\section{Initial gel-curve contrast set by the molecular-weight distribution}

\subsection{Statement and conventions}

A negative resist film consists of linear chains that radiation joins by random crosslinks. No chain is cut. Let $w(M)\,dM$ be the weight fraction of unexposed chains whose mass lies between $M$ and $M+dM$, with $\int_0^\infty w\,dM=1$. Here $M$ is the mass of one molecule; using molar masses instead leaves every ratio of masses unchanged. The weight and $z$ averages before exposure are defined by
\begin{equation}
M_{w0}=\int_0^\infty M\,w(M)\,dM,\qquad
M_{w0}M_{z0}=\int_0^\infty M^2 w(M)\,dM ,
\label{eq:moments}
\end{equation}
and $\int_0^\infty M^3w\,dM$ is taken to be finite.

A crosslink has two ends, each on one mass element of the film. The density $\lambda$ is the number of crosslink ends per unit mass, and it is proportional to the dose $D$, the absorbed energy per unit mass. If one crosslink costs the absorbed energy $E_x$, then
\begin{equation}
\lambda=\frac{2D}{E_x}.
\label{eq:dose}
\end{equation}
The gel is the infinite molecule and the sol is the set of finite molecules. Their weight fractions are $g$ and $s=1-g$. The developer is taken to remove the whole sol and none of the gel, so that $g$ is the retained mass fraction of the film.

The result to be derived is that gel first appears at the dose
\begin{equation}
D_g=\frac{E_x}{2M_{w0}},
\label{eq:gelpoint}
\end{equation}
and that the gel curve leaves zero with the slope
\begin{equation}
\left.\frac{dg}{d\ln D}\right|_{D_g^+}=\frac{2M_{w0}}{M_{z0}} .
\label{eq:result}
\end{equation}
The superscript marks the derivative from the high-dose side; below $D_g$ the gel fraction is zero. With the contrast defined on a decadic dose axis, $\gamma_i=dg/d\log_{10}D$ at $D_g^+$, the same statement reads $\gamma_i=2\ln(10)\,M_{w0}/M_{z0}$.

\subsection{First derivation: extinction of a branching process}

This route looks at the finished network at a fixed dose. Pick a mass element of the film at random. Its chain has mass $M$ with probability density $w(M)$. Crosslink ends are scattered at random over the mass, so the number $k$ of ends on this chain follows a Poisson distribution with mean $\lambda M$.

Follow one of these crosslinks to its other end. That end sits on a randomly chosen mass element, so the chain reached there again has the mass density $w(M)$. For Poisson-scattered ends, the presence of the end through which the chain was entered does not alter the distribution of the others: their number is again Poisson with mean $\lambda M$. Each chain therefore produces further chains by the same rule, whether it was picked first or reached through a link.

The first chain belongs to the sol if every branch that starts from it is finite. Let $s$ be the probability of this event. Each of the $k$ branches is finite with the same probability $s$, and the branches are independent. For a chain of mass $M$,
\begin{equation}
\sum_{k=0}^{\infty}e^{-\lambda M}\frac{(\lambda M)^k}{k!}\,s^k
=e^{-\lambda M(1-s)} .
\end{equation}
Averaging over the chain mass and writing $s=1-g$ gives
\begin{equation}
g=\int_0^\infty w(M)\left[1-e^{-\lambda Mg}\right]dM .
\label{eq:self}
\end{equation}

The value $g=0$ solves \eqref{eq:self} at every dose. To find the other root, divide the right-hand side by $g$ and define
\begin{equation}
H(g,\lambda)=\int_0^\infty w(M)\,\frac{1-e^{-\lambda Mg}}{g}\,dM .
\end{equation}
For fixed $\lambda>0$ this function decreases strictly with $g$. It starts from $\lambda M_{w0}$ as $g\to0$, and it is smaller than 1 at $g=1$. Hence $H=1$ has a positive root if $\lambda M_{w0}>1$, and this root is unique; if $\lambda M_{w0}\le1$ there is none. The extinction probability of a branching process is the smallest root $s$ in $[0,1]$, which is the largest root $g$. The gel point is therefore $\lambda M_{w0}=1$, and \eqref{eq:dose} turns this into \eqref{eq:gelpoint}.

The positive root tends to zero as the gel point is approached from above. To see this, choose any small $\delta>0$. At the gel point $H(\delta,\lambda)<1$, and by continuity this inequality persists for slightly larger $\lambda$. Because $H$ decreases with $g$, the root then lies below $\delta$.

A small-$g$ expansion is thus justified. For $a\ge0$ the difference between $1-e^{-a}$ and $a-a^2/2$ lies between 0 and $a^3/6$, and the third moment of $w$ is finite. With \eqref{eq:moments}, the condition $H=1$ becomes
\begin{equation}
1=\lambda M_{w0}-\frac{\lambda^2}{2}M_{w0}M_{z0}\,g+O(g^2).
\end{equation}
Introduce the reduced dose $x=D/D_g=\lambda M_{w0}$. Then
\begin{equation}
x-1=\frac{x^2}{2}\,\frac{M_{z0}}{M_{w0}}\,g+O(g^2).
\end{equation}
As $x\to1^+$, both $x^2\to1$ and $(x-1)/\ln x\to1$. Therefore
\begin{equation}
\lim_{x\to1^+}\frac{g}{\ln x}=\frac{2M_{w0}}{M_{z0}} ,
\end{equation}
which is the one-sided derivative in \eqref{eq:result}.

\subsection{Second derivation: growth of molecules with dose}

This route follows the population of finite molecules as crosslinks are added one after another. Let $c(M,\lambda)\,dM$ be the number of finite molecules with mass between $M$ and $M+dM$, per unit mass of the whole film. Before exposure $c(M,0)=w(M)/M$.

An increase $d\lambda$ adds $d\lambda/2$ crosslinks per unit mass. Each of their ends falls on a random mass element of the whole film, gel included. A given end thus hits a finite molecule with mass in $dM$ with probability $Mc\,dM$. In an infinitely large film the probability that both ends fall on the same finite molecule is zero. Two finite molecules of masses $M'$ and $M-M'$ merge into one of mass $M$, and a molecule leaves its class whenever an end hits it. The balance is
\begin{equation}
\frac{\partial c(M)}{\partial\lambda}
=\frac12\int_0^M M'c(M')\,(M-M')\,c(M-M')\,dM'-M\,c(M).
\label{eq:smol}
\end{equation}
The loss term covers partners in the sol and in the gel alike, because the total mass available to the partner end is one per unit mass of film.

Define for $z>0$ the transforms
\begin{equation}
C(z,\lambda)=\int_0^\infty c\,e^{-zM}dM,\qquad
\varphi(z,\lambda)=-\frac{\partial C}{\partial z}
=\int_0^\infty M\,c\,e^{-zM}dM .
\end{equation}
The convolution in \eqref{eq:smol} becomes a product, so that
\begin{equation}
\frac{\partial C}{\partial\lambda}=\frac12\varphi^2-\varphi .
\end{equation}
Applying $-\partial/\partial z$ gives $\partial\varphi/\partial\lambda=(1-\varphi)\,\partial\varphi/\partial z$. For $u=1-\varphi$ this is
\begin{equation}
\frac{\partial u}{\partial\lambda}=u\,\frac{\partial u}{\partial z}.
\label{eq:burgers}
\end{equation}
As $z\to0^+$, $\varphi$ tends to the mass fraction held in finite molecules. The gel fraction is therefore $g(\lambda)=u(0^+,\lambda)$.

Equation \eqref{eq:burgers} keeps $u$ constant along lines with $dz/d\lambda=-u$. The line that starts at $z_0$ carries the initial value
\begin{equation}
u_0(z_0)=1-\int_0^\infty w(M)e^{-z_0M}dM
\end{equation}
and has the position
\begin{equation}
z=z_0-\lambda u_0(z_0).
\label{eq:char}
\end{equation}
It reaches $z=0$ at
\begin{equation}
\lambda_a(z_0)=\frac{z_0}{u_0(z_0)} .
\label{eq:arrival}
\end{equation}
The function $u_0$ is increasing and strictly concave, with $u_0(0)=0$ and $u_0'(0)=M_{w0}$. Hence $\lambda_a$ increases with $z_0$ from the limit $1/M_{w0}$. Up to this value of $\lambda$ no line with $z_0>0$ has arrived, and $u(0^+,\lambda)=0$.

For larger $\lambda$ there is one starting point $z_0^*$ whose line is just arriving. Lines with $0<z_0<z_0^*$ have already left the region $z>0$. For $z_0>z_0^*$ the position \eqref{eq:char} is positive. It also increases with $z_0$, since it is a convex function that vanishes at $0$ and at $z_0^*$. The lines that remain therefore do not cross, and $u$ has a single value at each $z>0$. The gel curve follows in parametric form,
\begin{equation}
g=u_0(z_0),\qquad
x=\frac{D}{D_g}=\frac{M_{w0}z_0}{u_0(z_0)},\qquad z_0>0 .
\label{eq:param}
\end{equation}

Its slope is obtained by differentiating both members with respect to $z_0$:
\begin{equation}
\frac{dg}{d\ln D}
=\frac{u_0'(z_0)}{\dfrac1{z_0}-\dfrac{u_0'(z_0)}{u_0(z_0)}} .
\label{eq:slope}
\end{equation}
From \eqref{eq:moments},
\begin{equation}
u_0=M_{w0}z_0-\tfrac12M_{w0}M_{z0}z_0^2+O(z_0^3),\qquad
\frac{u_0'}{u_0}=\frac1{z_0}-\frac{M_{z0}}2+O(z_0).
\end{equation}
The numerator of \eqref{eq:slope} tends to $M_{w0}$ and the denominator to $M_{z0}/2$. Their quotient is $2M_{w0}/M_{z0}$, in agreement with \eqref{eq:result}.

\paragraph{A direct count for equal chains.}
For chains of one mass $M_0$, the initial transform is $\varphi=e^{-z_0M_0}$. Insert $z_0=z+\lambda(1-\varphi)$ from \eqref{eq:char} and set $\zeta=e^{-zM_0-x}$. This gives $\varphi=\zeta e^{x\varphi}$. Lagrange inversion expands $\varphi$ in powers of $\zeta$, and the coefficient of $e^{-nzM_0}$ is the weight fraction of molecules built from $n$ chains:
\begin{equation}
W_n=\frac{(nx)^{n-1}}{n!}\,e^{-nx}.
\end{equation}
At $x=2$ the sum of the $W_n$ is 0.2032. The positive root of $g=1-e^{-xg}$, which is \eqref{eq:self} for equal chains, is 0.7968 at the same dose. The two numbers add up to one, as sol and gel must.

\subsection{Monodisperse, Poisson and most probable chains}

\paragraph{Equal chains.}
Here $M_{z0}=M_{w0}$ and the slope is 2, or $\gamma_i=$ 4.61 per decade of dose. This is the largest value that \eqref{eq:result} permits: the variance of $M$ under the weight distribution is $M_{w0}(M_{z0}-M_{w0})\ge0$, so $M_{w0}/M_{z0}\le1$. With $\ell=\ln(D/D_g)$, expansion of \eqref{eq:param} to the next order gives
\begin{equation}
g=2\ell-\tfrac53\ell^2+O(\ell^3).
\label{eq:curv}
\end{equation}
A secant drawn from the gel point to a nearby point of the curve is therefore less steep than the initial tangent.

\paragraph{Most probable chains.}
With number average $M_{n0}$, the weight distribution is $w=(M/M_{n0}^2)\,e^{-M/M_{n0}}$. Its averages are $M_{w0}=2M_{n0}$ and $M_{z0}=3M_{n0}$. The slope is $4/3$, or $\gamma_i=$ 3.07 per decade. The integral in \eqref{eq:self} gives $s=(1+\lambda M_{n0}g)^{-2}$. Taking the root and using $g=(1-\sqrt s)(1+\sqrt s)$ turns the positive-$g$ branch into
\begin{equation}
s+\sqrt s=\frac{2D_g}{D}.
\end{equation}

The logarithmic reduced dose $\ell=\ln(D/D_g)$ increases from the gel point in the plot of the gel fraction $g$, with the initial chain distribution held fixed along each curve and the initial tangents $g=(2M_{w0}/M_{z0})\,\ell$ drawn for comparison. Equal chains leave zero more steeply than most probable chains, and both gel curves fall increasingly below their tangents as the dose grows.

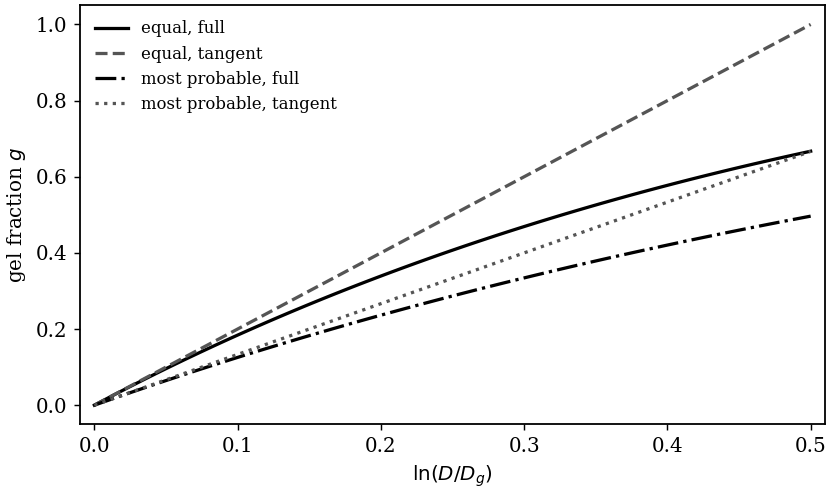

Gel fractions from the full equations and from the initial tangent $g=(2M_{w0}/M_{z0})\ln(D/D_g)$ are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D/D_g$ & equal, full & equal, tangent & most probable, full & most probable, tangent\\
\hline
1.05 & 0.0937 & 0.0976 & 0.0631 & 0.0651\\
1.2 & 0.314 & 0.365 & 0.218 & 0.243\\
\hline
\end{tabular}
\end{center}

\paragraph{A model of anionic polystyrene.}
Consider a model resist whose repeat unit has the mass of C$_8$H$_8$, $m=$ 104.15 amu. Chains of equal length have an assumed 1000 repeat units, and a crosslink costs an assumed absorbed energy of 2000 eV. Equation \eqref{eq:gelpoint} then gives $D_g=$ 926 J/g. The energy $E_x$ sets the position of the gel curve on the dose axis and drops out of its slope.

Anionic growth can be modelled more closely. Let all chains start together, add units independently at one common rate, and never stop; let end groups have no mass. The number $N$ of units per chain is then Poisson distributed with mean $\nu$, and
\begin{equation}
\langle N^2\rangle=\nu^2+\nu,\qquad
\langle N^3\rangle=\nu^3+3\nu^2+\nu .
\end{equation}
Since $M_{w0}=m\langle N^2\rangle/\langle N\rangle$ and $M_{z0}=m\langle N^3\rangle/\langle N^2\rangle$, the slope is
\begin{equation}
\frac{2M_{w0}}{M_{z0}}=\frac{2(\nu+1)^2}{\nu^2+3\nu+1}
=2-\frac{2\nu}{\nu^2+3\nu+1}.
\end{equation}
For a mean $\nu$ equal to the chain length assumed above, this is 1.9980. The departure from 2 vanishes as $\nu\to\infty$, so long Poisson chains approach the monodisperse slope.

\subsection{What each route assumes}

Both routes share these premises: linear primary chains, no scission, crosslink ends placed at random with equal probability per unit mass, an infinitely large film, and a finite third moment of $w$. Both also take $\lambda\propto D$. If instead $\lambda\propto D^p$ with constant $p>0$, then $d\ln\lambda=p\,d\ln D$, and the slope in \eqref{eq:result} is multiplied by $p$.

The branching route assumes a statistical structure of the network at one dose. The number of ends on a chain is Poisson distributed, the branches leaving a chain are independent, and a finite branch does not close on itself. The gel is identified with branches that never end. The order in which the crosslinks formed does not enter.

The kinetic route assumes a rule for each increment of dose. New ends choose their partners in proportion to mass, without regard to the molecule to which that mass belongs, and the populations follow their mean rates without fluctuations. Gel remains available as a partner with its full mass, which fixes the loss term in \eqref{eq:smol} beyond the gel point. Independence of branches and the choice of an extinction root are not used; the gel fraction is the mass missing from the finite molecules.